Dear colleague,

When a rough polysilicon gate edge crosses one fin, its variance splits into two parts: a shift of the whole segment that lies over the fin, and a waviness inside that segment. I derive both parts for you twice, first by summing covariances and then by building the edge from independent random steps, and afterwards set out the premises of each route.

Conventions and result

Look at the gate from above, and let it cross the fin at right angles. The coordinate y runs along the gate edge, and the fin occupies 0 ≤ y ≤ L, so L is the fin width. The edge is a single-valued curve h(y), its displacement from the ensemble-mean edge line, measured in the wafer plane perpendicular to y. Brackets ⟨ ⟩ denote the average over an ensemble of such edges. At each point ⟨h⟩ = 0 and ⟨h²⟩ = s², so s is one standard deviation of one edge. The correlation length ξ is the separation at which the covariance has fallen to s²/e, and I write r = L/ξ.

For one edge over one fin, define the mean position m and the mean-square roughness w² about that mean:

m = (1/L) ∫₀ᴸ h(y) dy,   w² = (1/L) ∫₀ᴸ [h(y) − m]² dy.   (1)

Since ⟨m⟩ = 0, the variance of m is V = ⟨m²⟩. For exponentially correlated roughness I shall show that

V = (2s²ξ/L) [1 − (ξ/L)(1 − exp(−L/ξ))],   (2)

⟨w²⟩ = s² − V.   (3)

In terms of r, equation (2) reads V = s² f(r), with f(r) = 2[r − 1 + exp(−r)]/r².

First derivation: summing the covariances

The premise is that the covariance of two points depends on their separation u as

C(u) = ⟨h(y) h(y + u)⟩ = s² exp(−|u|/ξ).   (4)

Write m² as a product of two integrals, over y and y′. The Cauchy–Schwarz inequality bounds ⟨|h(y)h(y′)|⟩ by s², so on a finite segment Fubini's theorem lets us take the ensemble average inside:

V = (1/L²) ∫₀ᴸ ∫₀ᴸ C(y − y′) dy dy′.

The integrand is symmetric in y and y′, so the integral is twice that over the half y > y′. There put u = y − y′. At fixed u the point y′ can lie anywhere from 0 to L − u, and the integrand does not depend on where it lies. Integration over y′ therefore supplies a factor L − u:

V = (2/L²) ∫₀ᴸ (L − u) C(u) du.   (5)

With (4) inserted we need two integrals, the second done by parts:

∫₀ᴸ exp(−u/ξ) du = ξ[1 − exp(−r)],

∫₀ᴸ u exp(−u/ξ) du = ξ²[1 − exp(−r)] − Lξ exp(−r).

In L times the first minus the second, the terms Lξ exp(−r) cancel, and

V = (2s²/L²) [Lξ − ξ²(1 − exp(−r))].

Taking Lξ out of the bracket gives (2).

The roughness inside the segment can also be written as a sum over pairs of points:

w² = (1/(2L²)) ∫₀ᴸ ∫₀ᴸ [h(y) − h(y′)]² dy dy′.   (6)

To verify this, expand the squares in (1) and in (6); both expressions become (1/L) ∫₀ᴸ h² dy − m². The ensemble average of the squared difference in (6) is 2[s² − C(y − y′)], and the counting of pairs that led to (5) gives

⟨w²⟩ = (2/L²) ∫₀ᴸ (L − u) [s² − C(u)] du.

The weight 2(L − u)/L² integrates to 1, so the first term is s². The second is −V by (5), which proves (3).

Second derivation: building the edge step by step

Now set (4) aside and prescribe how the edge is generated. As y advances by dy, the displacement relaxes toward zero over a length ξ and receives a random step:

dh = −(h/ξ) dy + b dW(y).   (7)

Here W is a Wiener process: its increments over disjoint intervals are independent and Gaussian, with zero mean and variance equal to the length of the interval. The constant b sets the strength of the steps. The value h₀ = h(0) at the near side of the fin is Gaussian, with zero mean and variance s², and is independent of the steps that follow.

For a nonrandom, square-integrable weight g(t), the weighted sum of steps has zero mean, and its variance is given by the Itô isometry:

⟨(∫ g(t) dW(t))²⟩ = ∫ g(t)² dt.   (8)

Multiply (7) by exp(y/ξ). It becomes d[h exp(y/ξ)] = b exp(y/ξ) dW, and integration from 0 to y gives

h(y) = h₀ exp(−y/ξ) + b ∫₀ʸ exp(−(y − t)/ξ) dW(t).   (9)

The two terms are independent, so by (8)

⟨h(y)²⟩ = s² exp(−2y/ξ) + (b²ξ/2) [1 − exp(−2y/ξ)].

Requiring this to equal s² at each y fixes b² = 2s²/ξ.

Next average (9) over the fin. The kernel is nonrandom and bounded on a finite region, so the integrations over y and t may be exchanged. A step made at t displaces the points from t to L, and its accumulated effect is

∫ₜᴸ exp(−(y − t)/ξ) dy = ξ[1 − exp(−(L − t)/ξ)].

The starting value carries the same weight with t = 0. Dividing by L, we have

m = (h₀/r) [1 − exp(−r)] + (b/r) ∫₀ᴸ [1 − exp(−(L − t)/ξ)] dW(t).   (10)

The mean position is thus a sum of two independent parts, one inherited from the edge as it arrives at the fin and one created over the fin. The inherited part has variance

V₀ = (s²/r²) [1 − 2 exp(−r) + exp(−2r)].   (11)

For the created part use (8), substitute v = (L − t)/ξ and put b²ξ = 2s²:

V₁ = (2s²/r²) ∫₀ʳ [1 − exp(−v)]² dv.

The integrand is 1 − 2 exp(−v) + exp(−2v), and its integral is r − 2[1 − exp(−r)] + [1 − exp(−2r)]/2. Hence

V₁ = (s²/r²) [2r − 3 + 4 exp(−r) − exp(−2r)].   (12)

In the sum of (11) and (12) the terms in exp(−2r) cancel:

V = V₀ + V₁ = (2s²/r²) [r − 1 + exp(−r)].

This is (2) again. For the remainder, write h = m + (h − m) and square. The cross term integrates to zero over the segment by the definition of m, so for each individual edge

(1/L) ∫₀ᴸ h² dy = m² + w².

With our choice of b the ensemble average of the left side is s², and (3) follows.

It remains to show that ξ means the same in both routes. Restart the solution (9) at a point y. For u > 0, the value h(y + u) is h(y) exp(−u/ξ) plus a sum of later steps, which have zero mean and are independent of h(y). Multiplying by h(y) and averaging gives (4). The relaxation length of (7) is therefore the correlation length, a fact that this route did not use in finding V.

What follows for your fin

Putting u = Lz in (5) gives f(r) = 2 ∫₀¹ (1 − z) exp(−rz) dz. The integrand decreases as r grows, so f falls steadily from 1 to 0, and a wider fin moves variance from the mean position into the internal roughness. For r → 0, expansion of the exponential gives f = 1 − r/3 + O(r²), so the leading term of ⟨w²⟩ is s²L/(3ξ). For r → ∞, the product rf tends to 2, so V approaches 2s²ξ/L, the variance of the mean of L/(2ξ) independent values of variance s². The two shares are equal where f = 1/2, at L = 2.56 ξ.

Take a model gate edge with assumed values s = 1.5 nm and ξ = 20 nm, over a fin of assumed width L = 8 nm. Then r = 0.40 and f = 0.879. The mean position has a standard deviation √V = 1.41 nm, while the internal roughness is √⟨w²⟩ = 0.522 nm. In this model most of the variance appears as a displacement of the whole segment.

The ratio r = L/ξ alone decides how s² is divided, and I plot against it the share f of the mean position, the share 1 − f of the internal roughness, and the two parts V₀/s² and V₁/s² that add up to f. The model fin, at r = 0.40, lies well to the left of the point of equal shares at r = 2.56. You can also see that the variance of the mean position is mostly inherited from the arriving edge when the fin is narrow, while the little that remains for a wide fin is mostly created over the fin.

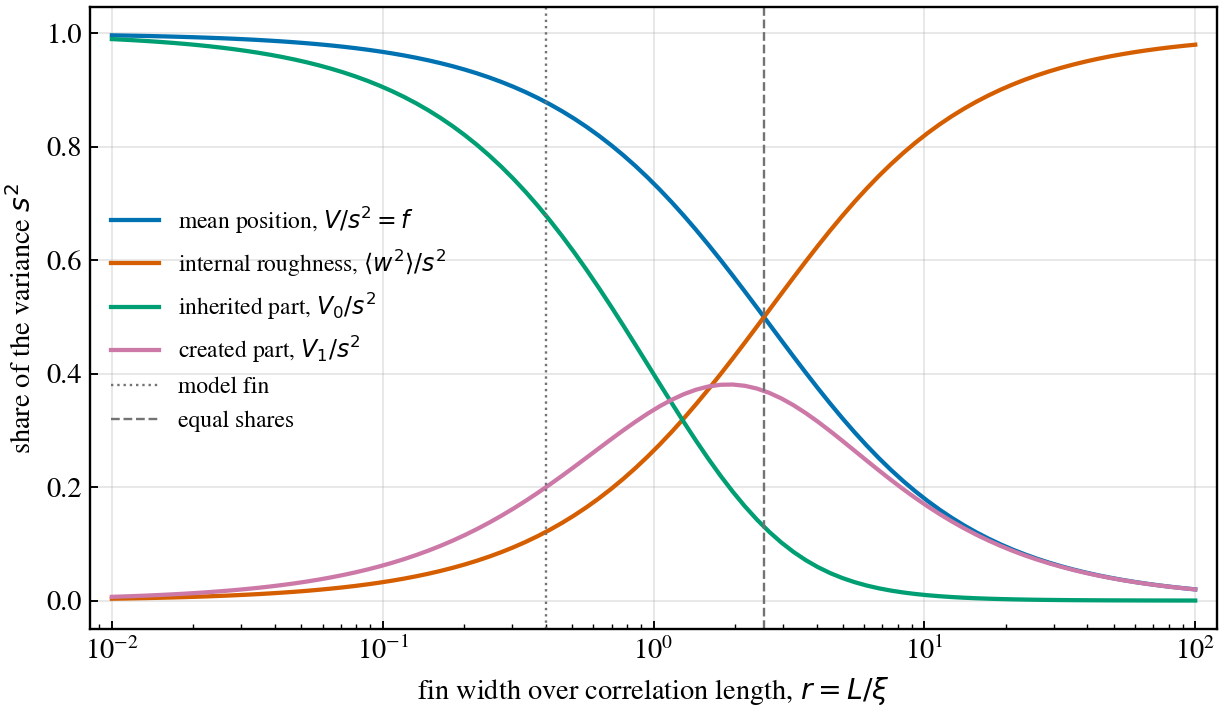

For the placement budget, add a rigid overlay shift of the gate, with zero mean, uncorrelated with h, and of assumed standard deviation σ = 1 nm. The cross term averages to zero, so the mean edge position over the fin has a total standard deviation √(σ² + V) = 1.73 nm.

Equation (3) also tells you how to obtain s from noise-free traces. If you subtract from each trace its own mean, the mean square that remains has expectation s²(1 − f), with f evaluated at the length of the trace. For known ξ, the quantity w²/(1 − f) is therefore an unbiased estimator of s². In the model, 1 − f is 0.121 for a trace as long as the fin is wide, and 0.961 for a trace of assumed length 1000 nm.

What each route assumes

Both routes take a single-valued edge, measured from its ensemble-mean line, with the same s and ξ along the whole segment. Both give equal weight to the points of a segment of fixed length L, and neither restricts the ratio L/ξ.

The first route assumes the covariance (4) and places no further condition on the probability distribution of h. Equations (5) and (3) were obtained without using the exponential form, so they hold for any covariance that depends on separation alone and has C(0) = s². The exponential form enters in passing from (5) to (2), and it affects the answer. With C(u) = s² exp(−u²/ξ²), which has the same s and the same 1/e length, (5) and (3) give √⟨w²⟩ = 0.241 nm for the model fin, in place of 0.522 nm.

The second route assumes a rule of generation: linear relaxation with a single length, driven by steps of constant strength, from a starting value that already has variance s². Its variance calculation needs the steps to be uncorrelated with one another and with h₀. The further premise that they are independent and Gaussian yields the whole distribution, because (10) then makes m a linear combination of independent Gaussian variables, and hence Gaussian. If you know h₀, for instance, m is Gaussian with mean h₀[1 − exp(−r)]/r and variance V₁; for the model fin √V₁ = 0.670 nm.

The difference between the two sets of premises matters when you turn V into a margin. Allow the roughness-induced shift m an assumed margin d = 4 nm on either side. Under the premises of the second route, with h₀ unknown, the probability of |m| ≥ d is erfc[(d/√V)/√2] = 0.00445. Under those of the first, Chebyshev's inequality bounds that probability by V/d² = 0.124.

To see that (4) does not fix this probability, take an edge that starts at +s or −s with equal chance and switches sign at independent Poisson points of density 1/(2ξ). The number n of switches in a distance u has mean μ = u/(2ξ), so

C(u) = s² ⟨(−1)ⁿ⟩ = s² exp(−μ) Σₙ (−μ)ⁿ/n! = s² exp(−2μ) = s² exp(−u/ξ),

where the sum runs over n = 0, 1, 2, and so on. This edge satisfies (4), and so has the same V and ⟨w²⟩ as the Gaussian one. Yet its mean obeys |m| ≤ s, and since our d exceeds s, the probability of reaching the margin is zero. Your values of s and ξ, with the exponential form, thus determine the variance of the edge position over the fin, while the probability of exceeding a margin requires a further premise about the distribution of the edge.